\section*{Weibit plateau from a random number of grain-boundary weak spots}

\subsection*{Definitions and premises}

A gate dielectric of area $A$ is held at constant voltage and temperature from time $t=0$. Across a population of nominally identical transistors its breakdown time $T$ is a random variable, with survival function $S(t)=P(T>t)$ and failure fraction $F=1-S$. The cumulative hazard $H$ and the Weibit $W$ are defined by
\begin{equation}
H=-\ln S,\qquad W=\ln H=\ln[-\ln(1-F)].
\label{eq:def}
\end{equation}
The Weibull plot is $W$ against $\ln t$. A Weibull law, $H=(t/\tau)^{\beta}$, gives the straight line $W=\beta\ln(t/\tau)$ of slope $\beta$.

Divide the dielectric into \emph{weak spots}, which are sites on grain boundaries treated as points, and the \emph{bulk}, which is everything else.

\begin{description}
\item[P1, placement.] The spots form a homogeneous Poisson process with density $r>0$ per unit area. Counts in disjoint areas are independent, and the number $N$ of spots in one gate has the distribution
\begin{equation}
P_n=P(N=n)=e^{-m}\frac{m^n}{n!},\qquad m=rA.
\label{eq:poisson}
\end{equation}
The spots are fixed at fabrication; stress creates no new ones.
\item[P2, spots.] Each spot has its own breakdown time. These times are independent of one another and of $N$. They share a continuous distribution function $G(t)$ that does not depend on $A$, with $G(0)=0$ and $G\to1$ as $t\to\infty$.
\item[P3, bulk.] The bulk is homogeneous and fills the area $A$. Disjoint parts of it break down independently of one another and of the spots.
\item[P4, weakest link.] The device fails at the first breakdown, whether at a spot or in the bulk.
\end{description}

\subsection*{Survival of the device}

\textbf{Step 1: bulk.} Split the gate into areas $A_1$ and $A_2$. The bulk survives when both parts survive, and by P3 the two probabilities multiply. Hence the bulk hazard $H_b=-\ln S_b$ is additive in area. A non-negative additive function of area is proportional to area, so
\begin{equation}
S_b(t)=e^{-H_b(t)},\qquad H_b(t)=A\,b(t),
\label{eq:bulk}
\end{equation}
where the hazard per unit area $b(t)$ is non-decreasing and independent of $A$.

\textbf{Step 2: given number of spots.} One spot survives to time $t$ with probability $1-G(t)$. By P4 a device with $n$ spots survives when all $n$ spots and the bulk survive. By P2 and P3 these events are independent:
\begin{equation}
P(T>t\mid N=n)=[1-G(t)]^n\,S_b(t).
\label{eq:cond}
\end{equation}

\textbf{Step 3: average over the number.} The law of total probability, with the weights \eqref{eq:poisson}, gives an exponential series:
\begin{equation}
S=S_b\sum_{n=0}^{\infty}e^{-m}\frac{[m(1-G)]^n}{n!}
=S_b\,e^{-m}\,e^{m(1-G)}.
\label{eq:sum}
\end{equation}
Combine the exponents and restore $m=rA$:
\begin{equation}
\boxed{S(t)=\exp[-rA\,G(t)]\;S_b(t).}
\label{eq:surv}
\end{equation}
No expansion in $m$ or $G$ was made, so \eqref{eq:surv} holds for every $m>0$ and every $t$ under P1--P4.

\textbf{Step 4: Weibit.} By \eqref{eq:def} the hazards add:
\begin{equation}
H(t)=m\,G(t)+H_b(t).
\label{eq:hazard}
\end{equation}
Since $G\le1$, the spots contribute at most $m$ to $H$, however long the stress lasts. Factor out $m$ and take the logarithm:
\begin{equation}
W(t)=\ln(rA)+\ln[G(t)+B(t)],\qquad
B(t)=\frac{H_b(t)}{m}=\frac{b(t)}{r}.
\label{eq:weibit}
\end{equation}
Neither $G$ nor $B$ contains $A$. The area sets the height of the Weibull plot and leaves its shape unchanged.

\subsection*{The plateau}

From $B\ge0$ and $G\le1$ follows $G\le G+B\le1+B$. The logarithm is increasing, so \eqref{eq:weibit} is bracketed:
\begin{equation}
\ln G(t)\le W(t)-\ln(rA)\le\ln[1+B(t)].
\label{eq:bracket}
\end{equation}
Fix a tolerance $\varepsilon>0$ on the Weibit. Define the \emph{window} as the set of times at which
\begin{equation}
G(t)\ge e^{-\varepsilon}\qquad\text{and}\qquad B(t)\le e^{\varepsilon}-1.
\label{eq:conditions}
\end{equation}
Both $G$ and $B$ are non-decreasing. The first condition therefore sets an earliest time and the second a latest time, and the window is an interval, possibly empty. Insert \eqref{eq:conditions} into \eqref{eq:bracket}. Throughout the window
\begin{equation}
\boxed{|W(t)-\ln(rA)|\le\varepsilon.}
\label{eq:plateau}
\end{equation}
This is the plateau. Its level $W_p$ and, by \eqref{eq:def}, its failure fraction $F_p$ are
\begin{equation}
W_p=\ln(rA),\qquad F_p=1-e^{-rA}=1-P_0.
\label{eq:level}
\end{equation}

Three consequences follow.
\begin{itemize}
\item $F_p$ is the fraction of devices that contain at least one spot. For $m<1$ the plateau lies below $W=0$.
\item The level contains neither $G$ nor $b$. A change of stress that alters these two functions at fixed $r$ moves the ends of the window and leaves $W_p$ in place.
\item The condition on the bulk is $H_b\le(e^{\varepsilon}-1)\,m$. The bulk hazard has to be small compared with $rA$; for $m<1$ this is stricter than being small compared with one.
\end{itemize}

\subsection*{Window and slope for Weibull laws}

Add one premise.
\begin{description}
\item[P5, time laws.] A single spot and the bulk each follow a Weibull law, with shape parameters $\beta_b>\beta_w>0$:
\begin{equation}
G=1-e^{-u},\qquad u=\left(\frac{t}{\tau_w}\right)^{\beta_w},\qquad
H_b=\left(\frac{t}{\tau_b}\right)^{\beta_b}.
\label{eq:laws}
\end{equation}
\end{description}
Here $\tau_w$ is the characteristic time of one spot and $\tau_b$ that of the bulk of the whole gate. Dividing $H_b$ by $m$ gives
\begin{equation}
B=\left(\frac{t}{t_x}\right)^{\beta_b},\qquad t_x=\tau_b\,m^{1/\beta_b}.
\label{eq:tx}
\end{equation}
At $t=t_x$ the bulk hazard equals $m$. By \eqref{eq:bulk}, $\tau_b\propto A^{-1/\beta_b}$, while $m^{1/\beta_b}\propto A^{1/\beta_b}$. Thus $t_x$ is independent of area.

\textbf{Early branch.} As $t\to0$, $G/u\to1$ and $B/u\propto t^{\beta_b-\beta_w}\to0$. Then $(G+B)/u\to1$, and \eqref{eq:weibit} approaches the line
\begin{equation}
W_{\rm early}=\ln m+\beta_w\ln(t/\tau_w).
\label{eq:early}
\end{equation}

\textbf{Late branch.} As $t\to\infty$, $G/B\to0$. Then $W-\ln(mB)\to0$, and the plot approaches the bulk line
\begin{equation}
W_{\rm late}=\beta_b\ln(t/\tau_b).
\label{eq:late}
\end{equation}
The early line reaches the level $\ln m$ at $t=\tau_w$, the late line at $t=t_x$.

\textbf{Ends of the window.} The first condition in \eqref{eq:conditions} reads $e^{-u}\le1-e^{-\varepsilon}$, that is, $u\ge u_1$. The second is solved with \eqref{eq:tx}. The window is $t_1\le t\le t_2$, with
\begin{equation}
u_1=-\ln(1-e^{-\varepsilon}),\qquad
t_1=\tau_w\,u_1^{1/\beta_w},\qquad
t_2=t_x\,(e^{\varepsilon}-1)^{1/\beta_b}.
\label{eq:window}
\end{equation}
It has positive width when $t_1<t_2$, or
\begin{equation}
\frac{t_x}{\tau_w}>\frac{u_1^{1/\beta_w}}{(e^{\varepsilon}-1)^{1/\beta_b}}.
\label{eq:exist}
\end{equation}
This inequality does not contain $A$.

\textbf{Slope.} From \eqref{eq:laws} and \eqref{eq:tx}, $du/d\ln t=\beta_w u$, $dG/du=e^{-u}$ and $dB/d\ln t=\beta_b B$. The chain rule applied to \eqref{eq:weibit} gives
\begin{equation}
s=\frac{dW}{d\ln t}=\frac{\beta_w\,u\,e^{-u}+\beta_b\,B}{1-e^{-u}+B}.
\label{eq:slope}
\end{equation}
The slope is positive for all $t>0$, so the plot keeps rising on the plateau.

To bound $s$, choose $\varepsilon$ small enough that $u_1\ge1$. The function $ue^{-u}$ has derivative $(1-u)e^{-u}$ and so decreases for $u\ge1$. In the window, therefore, $ue^{-u}\le u_1(1-e^{-\varepsilon})$. There also $B\le e^{\varepsilon}-1$, and the denominator of \eqref{eq:slope} is at least $e^{-\varepsilon}$. Together these give
\begin{equation}
0<s\le s_{\max}=(e^{\varepsilon}-1)\,(\beta_w u_1+\beta_b e^{\varepsilon}).
\label{eq:smax}
\end{equation}
As $\varepsilon\to0$, $u_1$ grows like $\ln(1/\varepsilon)$ and $s_{\max}\to0$. By \eqref{eq:exist}, a large enough ratio $t_x/\tau_w$ thus yields a window of any prescribed flatness.

\subsection*{Role of the random number}

\textbf{The survivors.} Apply Bayes' rule to \eqref{eq:poisson}, \eqref{eq:cond} and \eqref{eq:surv}. The bulk factor cancels:
\begin{equation}
P(N=n\mid T>t)=\frac{P_n(1-G)^n}{e^{-mG}}
=e^{-m(1-G)}\frac{[m(1-G)]^n}{n!}.
\label{eq:bayes}
\end{equation}
Among the survivors the number of spots is again Poisson distributed, with mean $m(1-G)$. In the window this mean is at most $m(1-e^{-\varepsilon})$. The stress has sorted the population: as $G\to1$ the survivors are the devices without a spot, and they fail at the pace of the bulk.

\textbf{Fixed number.} Replace P1 by the same number $n\ge1$ of spots in every device. Equations \eqref{eq:cond} and \eqref{eq:laws} give $H=nu+H_b$, and so
\begin{equation}
s=\frac{\beta_w\,nu+\beta_b\,H_b}{nu+H_b}.
\label{eq:fixed}
\end{equation}
This is a weighted mean of $\beta_w$ and $\beta_b$ with positive weights. It stays above $\beta_w$, so the plot bends from one line to the other without a plateau.

\textbf{Other distributions of the number.} For arbitrary weights $P_n$, Step 3 gives $S=S_b\sum_n P_n(1-G)^n$. The terms with $n\ge1$ sum to at most $1-G$, so the sum tends to $P_0$ as $G\to1$. For $0<P_0<1$ the spot hazard saturates at $-\ln P_0$. While $H_b$ is small compared with that value, the plot levels off at
\begin{equation}
W_p=\ln(-\ln P_0).
\label{eq:general}
\end{equation}
The plateau thus comes from the devices without a spot. The Poisson law, through $P_0=e^{-rA}$, supplies its particular level $\ln(rA)$.

\subsection*{Area scaling and lifetime}

Multiply the area by $K$. By \eqref{eq:weibit},
\begin{equation}
W(t;KA)=W(t;A)+\ln K.
\label{eq:area}
\end{equation}
The same shift applies to a circuit of $K$ independent transistors that fails with its first transistor, since its survival function is $S^K$.

Let $t_F$ be the time at which the failure fraction reaches $F$. By \eqref{eq:def} and \eqref{eq:weibit} it solves
\begin{equation}
G(t_F)+B(t_F)=y,\qquad y=\frac{-\ln(1-F)}{rA}.
\label{eq:quantile}
\end{equation}
Under P5 the left side rises strictly from zero to infinity, so the solution is unique.

\textbf{Target below the plateau}, $y<1$. Since $B>0$, $G(t_F)<y$. Inverting $G$ gives an upper bound $t_u$. Then $B(t_F)<B(t_u)$, so $G(t_F)>y-B(t_u)$, which gives a lower bound provided $B(t_u)<y$:
\begin{equation}
\tau_w\bigl[-\ln\bigl(1-y+B(t_u)\bigr)\bigr]^{1/\beta_w}<t_F<t_u
=\tau_w\,[-\ln(1-y)]^{1/\beta_w}.
\label{eq:below}
\end{equation}

\textbf{Target above the plateau}, $y>1$. Since $G<1$, $B(t_F)>y-1$, which gives a lower bound $t_l$. Then $G(t_F)>G(t_l)$, so $B(t_F)<y-G(t_l)$:
\begin{equation}
t_l=t_x\,(y-1)^{1/\beta_b}<t_F<t_x\,[y-G(t_l)]^{1/\beta_b}.
\label{eq:above}
\end{equation}

\textbf{Crossing the plateau.} For the median, $F=1/2$, the value $y=1$ is reached at the area
\begin{equation}
A_c=\frac{\ln2}{r}.
\label{eq:ac}
\end{equation}
At $t_1$ the sum $G+B$ is at least $e^{-\varepsilon}$, and at $t_2$ it is at most $e^{\varepsilon}$. Hence $y\le e^{-\varepsilon}$ implies $t_F\le t_1$, and $y\ge e^{\varepsilon}$ implies $t_F\ge t_2$. Enlarging the gate from $A_ce^{-\varepsilon}$ to $A_ce^{\varepsilon}$ therefore shortens the median by a factor of at least $t_2/t_1$. A single Weibull law with $H\propto At^{\beta}$ gives instead $t_F\propto A^{-1/\beta}$, which has no such step. Projection across the plateau requires \eqref{eq:quantile}.

\subsection*{Density from a finite sample}

Stress $M$ independent devices up to a time in the window. The number that fail is binomial, so the observed fraction $\hat F$ has variance $F(1-F)/M$. Inverting \eqref{eq:level} gives the estimate
\begin{equation}
\hat r=-\frac{\ln(1-\hat F)}{A}.
\label{eq:estimate}
\end{equation}
As $M\to\infty$ it tends to $H/A$, which by \eqref{eq:plateau} lies within a factor $e^{\pm\varepsilon}$ of $r$. From \eqref{eq:def}, $dW/dF=1/[(1-F)H]$. Propagating the scatter of $\hat F$ to first order, at $H=m$, gives the standard deviation of the plateau level:
\begin{equation}
\sigma_W=\frac{1}{m}\sqrt{\frac{e^{m}-1}{M}}.
\label{eq:sigma}
\end{equation}
To the same order this is the relative standard deviation of $\hat r$. At fixed $M$ it diverges for $m\to0$, where few devices fail, and for $m\to\infty$, where the expected number $Me^{-m}$ of devices without a spot vanishes.

\subsection*{Numerical illustration}

Take a model HfO$_2$ transistor with a gate of $30$~nm by $20$~nm, so that $A=600$~nm$^2$. The following parameters are assumed, and all results belong to the model:
\begin{itemize}
\item density of weak boundary sites, $r=5.0 \times 10^{10}$~cm$^{-2}$;
\item single spot, $\tau_w=10$~s and $\beta_w=1.2$;
\item bulk of this gate, $\tau_b=1.0 \times 10^{5}$~s and $\beta_b=2$.
\end{itemize}

\textbf{Level.} The mean number of spots is $m=0.300$, fewer than one per device. By \eqref{eq:poisson} the probabilities of no spot, one spot and more than one are $0.741$, $0.222$ and $0.037$. Equation \eqref{eq:level} gives $W_p=-1.204$ and $F_p=0.259$. A sample of $M=200$ devices fixes the level to $\sigma_W=0.14$.

\textbf{Window.} Equation \eqref{eq:tx} gives $t_x=5.48 \times 10^{4}$~s. Choose $\varepsilon=0.05$, for which $u_1=3.02>1$. Condition \eqref{eq:exist} is met: its left side is $5480$ and its right side $11.1$. The window runs from $t_1=25.1$~s to $t_2=1.24 \times 10^{4}$~s, a span of $2.7$ decades. Within it the slope is at most $s_{\max}=0.294$; at the geometric centre $\sqrt{t_1t_2}=558$~s it is $2.1 \times 10^{-4}$.

Equations \eqref{eq:def}, \eqref{eq:weibit} and \eqref{eq:slope} trace the early branch, the plateau and the late branch:
\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $F$ & $W$ & $s$\\
\hline
$1$ & $0.018$ & $-3.998$ & $1.16$\\
$10$ & $0.173$ & $-1.663$ & $0.698$\\
$100$ & $0.259$ & $-1.204$ & $9.16 \times 10^{-6}$\\
$1000$ & $0.259$ & $-1.204$ & $6.66 \times 10^{-4}$\\
$1 \times 10^{4}$ & $0.267$ & $-1.171$ & $0.0645$\\
$1 \times 10^{5}$ & $0.727$ & $0.262$ & $1.54$\\
\hline
\end{tabular}
\end{center}

\textbf{Projection.} The gate is smaller than $A_c=1390$~nm$^2$, so its median lies above the plateau, at $y=2.31$. Both bounds in \eqref{eq:above} give $6.27 \times 10^{4}$~s to the figures shown.

Now enlarge the area by $K=10$. The mean number of spots becomes $3$, and the plateau rises to $W_p=1.099$ over the same window. The median now lies below the plateau, at $y=0.231$, and both bounds in \eqref{eq:below} give $3.28$~s. Scaling the median of the small gate by the single-Weibull factor $K^{-1/\beta_b}$ would give $1.98 \times 10^{4}$~s, too long by a factor of $6000$.

The stress time $t$ runs along the logarithmic axis of the Weibull plot, drawn from \eqref{eq:weibit} for $A=600$~nm$^2$ and for $K=10$ times that area, with $r$, $G$ and $b$ held fixed. The two curves differ only by the shift $\ln K$: each rises with slope $\beta_w$, stays within $\varepsilon$ of its plateau level between $t_1$ and $t_2$, and then steepens to slope $\beta_b$. The median level lies between the two plateaus, so the large gate reaches it on the early branch, at $3.28$~s, and the small gate only on the late branch, at $6.27 \times 10^{4}$~s.

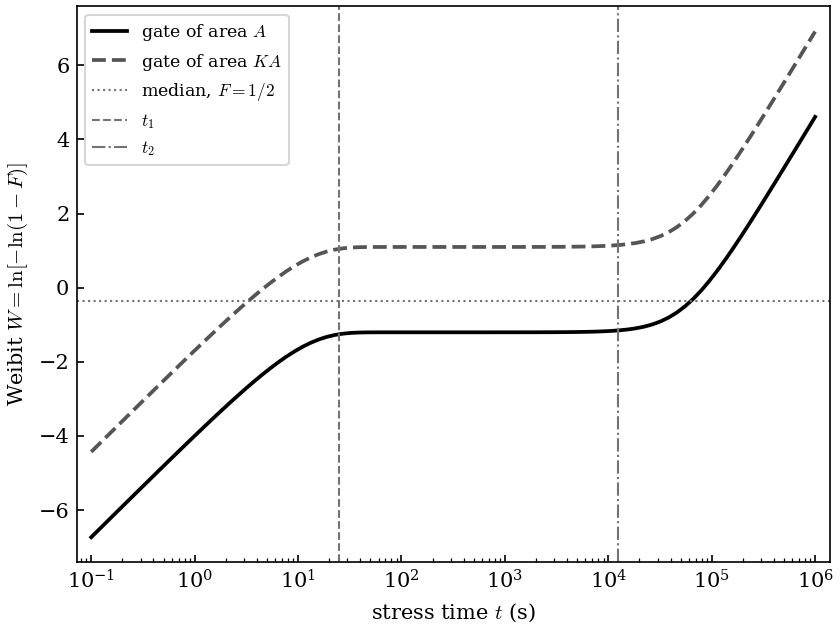

